## Apparent activation energy of holes in partly compensated p-type GaN

The slope of $\ln p$ against $1/k_BT$ defines an apparent activation energy of the hole density $p$:

$$
E_{\rm app}\equiv-\frac{d\ln p}{d\beta},\qquad \beta=\frac{1}{k_BT}.
$$

This slope depends on the acceptor ionisation energy $E_A$, on the temperature dependence of the valence-band density of states, and on the degree of compensation. The derivation below separates the three.

### Premises

1. The layer is uniform and neutral. It contains $N_A$ acceptors and $N_D$ compensating donors per volume, with $0<N_D<N_A$. Both densities are independent of temperature.
2. Each acceptor is either neutral or singly negative. Its ionisation energy $E_A>0$, measured upwards from the valence-band edge $E_V$, is independent of temperature. The neutral state has degeneracy $g$ and the negative state has degeneracy 1.
3. Every donor is singly positive, and the density of free electrons is neglected in the charge balance.
4. The valence band is parabolic with a constant density-of-states mass $m_h$, and the holes obey Boltzmann statistics.

### Hole density and acceptor occupation

Let $\varepsilon$ be the hole energy measured downwards from $E_V$, and $E_F$ the Fermi level. The density of states, spin included, is $(2m_h/\hbar^2)^{3/2}\sqrt{\varepsilon}/2\pi^2$. Hence

$$
p=\frac{1}{2\pi^2}\left(\frac{2m_h}{\hbar^2}\right)^{3/2}\int_0^\infty\sqrt{\varepsilon}\,e^{-\beta(\varepsilon+E_F-E_V)}\,d\varepsilon .
$$

With $t=\beta\varepsilon$ and $\int_0^\infty\sqrt t\,e^{-t}dt=\sqrt\pi/2$ this becomes

$$
p=N_V\,e^{-\beta(E_F-E_V)},\qquad N_V=2\left(\frac{m_hk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{1}
$$

The negative acceptor holds one electron more than the neutral one, at the energy $E_V+E_A$. The grand canonical weights of the two charge states therefore give

$$
\frac{N_A^0}{N_A^-}=g\,e^{\beta(E_V+E_A-E_F)} .
$$

Equation (1) replaces $e^{\beta(E_V-E_F)}$ by $p/N_V$, so that

$$
\frac{N_A^0}{N_A^-}=\frac{p}{K},\qquad K=\frac{N_V}{g}\,e^{-\beta E_A}. \tag{2}
$$

### Charge balance

Neutrality requires $N_A^-=p+N_D$. The remaining acceptors are neutral, so $N_A^0=N_A-N_D-p$. Insertion into (2) gives the mass-action law

$$
\frac{p\,(p+N_D)}{N_A-N_D-p}=K. \tag{3}
$$

On the interval $0<p<N_A-N_D$ the left side rises monotonically from zero to infinity. Each $K>0$ therefore fixes one hole density. Equation (3) is the quadratic $p^2+(N_D+K)p-K(N_A-N_D)=0$, whose positive root is

$$
p=\frac{2K(N_A-N_D)}{N_D+K+\sqrt{(N_D+K)^2+4(N_A-N_D)K}}. \tag{4}
$$

### The slope

The logarithm of (3) is

$$
\ln K=\ln p+\ln(p+N_D)-\ln(N_A-N_D-p).
$$

Differentiation at fixed $N_A$ and $N_D$ gives

$$
\frac{d\ln K}{d\ln p}=1+\frac{p}{p+N_D}+\frac{p}{N_A-N_D-p}\equiv D. \tag{5}
$$

Since $N_V\propto T^{3/2}\propto\beta^{-3/2}$, the temperature dependence of $K$ follows from (2):

$$
\ln K=\text{const}-\tfrac32\ln\beta-\beta E_A,
\qquad
-\frac{d\ln K}{d\beta}=E_A+\tfrac32k_BT. \tag{6}
$$

The chain rule $d\ln K/d\beta=D\,d\ln p/d\beta$ combines (5) and (6) into

$$
\boxed{E_{\rm app}=\frac{E_A+\tfrac32k_BT}{1+\dfrac{p}{p+N_D}+\dfrac{p}{N_A-N_D-p}}} \tag{7}
$$

Solved for the ionisation energy, it reads $E_A=D\,E_{\rm app}-\tfrac32k_BT$. The conversion of a measured slope thus requires $p$, $N_D$ and $N_A$ at the temperature where the slope is taken.

### Limits and the crossover

Both fractions in $D$ increase with $p$, so $D$ grows monotonically from 1.

- **Compensated regime**, $p\ll N_D$ and $p\ll N_A-N_D$. Both fractions vanish, $D\to1$, and $E_{\rm app}\to E_A+\tfrac32k_BT$. Equation (3) reduces to $p\simeq K(N_A-N_D)/N_D$.
- **Half-slope regime**, $N_D\ll p\ll N_A$. The first fraction tends to 1 and the second to 0. Then $D\to2$ and $E_{\rm app}\to\tfrac12\left(E_A+\tfrac32k_BT\right)$, while (3) reduces to $p\simeq\sqrt{KN_A}$.
- **Exhaustion**, $p\to N_A-N_D$ at a given temperature and $E_A$. The second fraction diverges and $E_{\rm app}\to0$.

Apart from the prefactor term, the apparent energy thus moves from $E_A$ to $E_A/2$ between the first two regimes. The half-slope regime needs room between $N_D$ and $N_A$, and the compensation ratio $r=N_D/N_A$ measures that room. Setting $D=2$ in (5) gives

$$
\frac{p}{N_A-N_D-p}=\frac{N_D}{p+N_D}
\quad\Longrightarrow\quad
p^2+2N_Dp-N_D(N_A-N_D)=0,
$$

with the positive root

$$
p_2=\sqrt{N_AN_D}-N_D=N_A\left(\sqrt r-r\right). \tag{8}
$$

At this density $p_2+N_D=N_A\sqrt r$ and $N_A-N_D-p_2=N_A(1-\sqrt r)$. Equation (3) then yields

$$
K=\frac{N_A\sqrt r\,(1-\sqrt r)\;N_A\sqrt r}{N_A(1-\sqrt r)}=N_D. \tag{9}
$$

The value $D=2$ is therefore reached when $K$ equals the donor density. The rate at which $D$ passes through 2 follows from (5):

$$
\frac{dD}{d\ln p}=\frac{pN_D}{(p+N_D)^2}+\frac{p(N_A-N_D)}{(N_A-N_D-p)^2}.
$$

At $p=p_2$ the first term is $\sqrt r(1-\sqrt r)$ and the second is $\sqrt r(1+\sqrt r)$. Their sum is

$$
\left.\frac{dD}{d\ln p}\right|_{p_2}=2\sqrt r. \tag{10}
$$

A plateau at half slope thus requires $\sqrt r\ll1$, which is a stronger condition than $r\ll1$.

Three compensation ratios $r$ are compared through the reduced slope $E_{\rm app}/(E_A+\tfrac32k_BT)=1/D$, plotted against $p/N_A$ with $r$ held fixed along each curve. At the smallest ratio the curve has a broad plateau at one half, which shrinks to a short, sloping shoulder at the middle ratio. At the largest ratio the curve falls through one half without a plateau.

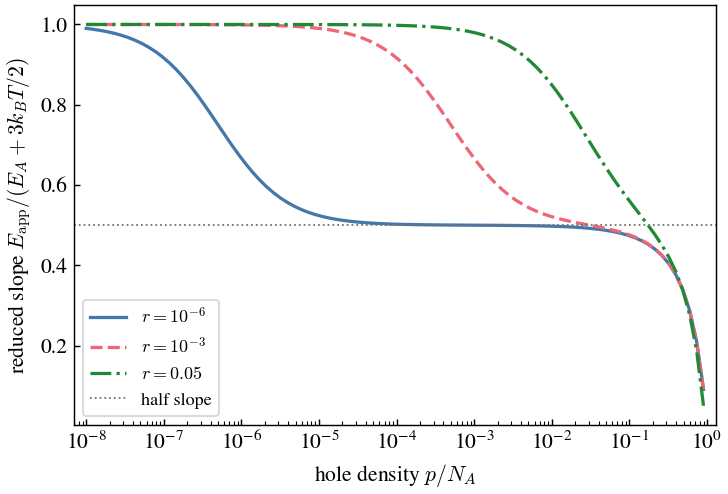

### Numerical illustration: GaN:Mg

Consider a model of an MOCVD-grown GaN:Mg layer at 300 K with 5 percent compensation, $N_D/N_A=r$. The assumed parameters are $N_A=$ 2 × 10¹⁹ cm$^{-3}$, $E_A=$ 0.2 eV, $g=$ 4 and $m_h=$ 1.5 $m_e$, where $m_e$ is the free-electron mass. The results are those of this model.

The donor density is $N_D=$ 1.00 × 10¹⁸ cm$^{-3}$. Equations (1) and (2) give $N_V=$ 4.61 × 10¹⁹ cm$^{-3}$ and $K=$ 5.03 × 10¹⁵ cm$^{-3}$. Since $K<N_D$, the layer lies on the compensated side of the crossover (9). Equation (4) yields

$$
p=8.75 × 10¹⁶\ \text{cm}^{-3}.
$$

Two premises can be checked at this density.

- **Boltzmann statistics.** The Fermi factor $1/(e^x+1)$ falls below $e^{-x}$ by a relative amount $1/(e^x+1)<e^{-x}$. For every hole state $e^{-x}\le p/N_V$, which here is 0.00190.
- **Neglect of electrons.** For non-degenerate carriers $np=N_CN_Ve^{-\beta E_g}$, where $N_C$ has the form of $N_V$ with the electron mass. With the gap $E_g=$ 3.44 eV (compiled value, Wing 2021) and an assumed electron density-of-states mass of 0.2 $m_e$, the ratio $n/p$ is 2.2 × 10⁻⁵⁴.

The two fractions in (5) are

$$
\frac{p}{p+N_D}=0.0805,\qquad \frac{p}{N_A-N_D-p}=0.00463,
$$

so $D=$ 1.085. With $\tfrac32k_BT=$ 38.8 meV, equation (7) gives

$$
E_{\rm app}=0.220\ \text{eV}.
$$

Without the prefactor term the result would be $E_A/D=$ 0.184 eV, which is below $E_A$. The prefactor term more than offsets this reduction, because $\tfrac32k_BT$ exceeds $E_A(D-1)=$ 17.0 meV. Reading the slope directly as the ionisation energy would therefore overestimate $E_A$ by 20.1 meV.

A separate solution of the neutrality condition for the Fermi level at 295 K and 305 K gives a finite-difference slope of 0.220 eV, in agreement with (7).